# How many angles does a germanium atom really fix?

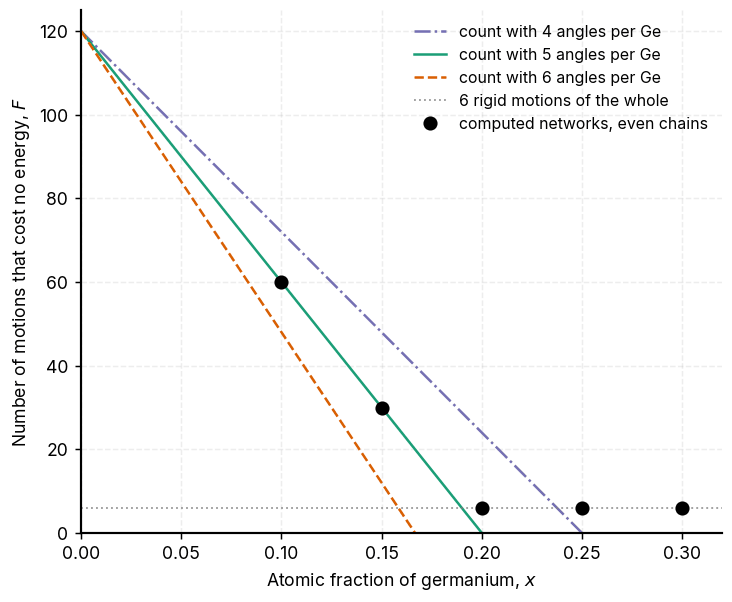

These black dots are computed for model networks of 120 atoms, germanium and selenium. Each germanium has four bonds, each selenium two. Bond lengths and bond angles are held fixed, and twisting about a bond is free. The height of a dot is the number of independent motions that remain free.

I want one number from this picture: how many independent angle conditions does one germanium impose?

Take the first two dots, at $x=0.10$ and $x=0.15$. Between them, $0.05\times120=6$ selenium atoms have been replaced by germanium. Read the drop in height and divide it by six. That is the number of motions lost per replacement.

Now the bookkeeping. Each bond is shared by two atoms, so selenium accounts for one length and one angle. Germanium accounts for two lengths and $a$ angles. One replacement therefore adds $(2+a)-(1+1)=a$ conditions. The quotient you have just worked out is $a$ itself. Check it against the coloured line that runs through both dots.

But four bonds form six pairs, so there are six angles at germanium. Where did one go? Four directions in space need two numbers each: eight. Turning all four together changes no angle, and there are three independent ways to turn. That leaves $8-3=5$. Fix five suitable angles, and the sixth has no freedom left.

Now try the next pair, from $x=0.15$ to $x=0.20$. The drop is 24, and $24/6=4$. Germanium hasn't changed; the dots have landed on the dotted line. The whole network can always shift in three directions and turn about three axes, and no internal bond or angle can forbid that. Further right, new conditions only repeat what the rest already enforce.

So the slope counts angles only while each new condition still has a motion to remove.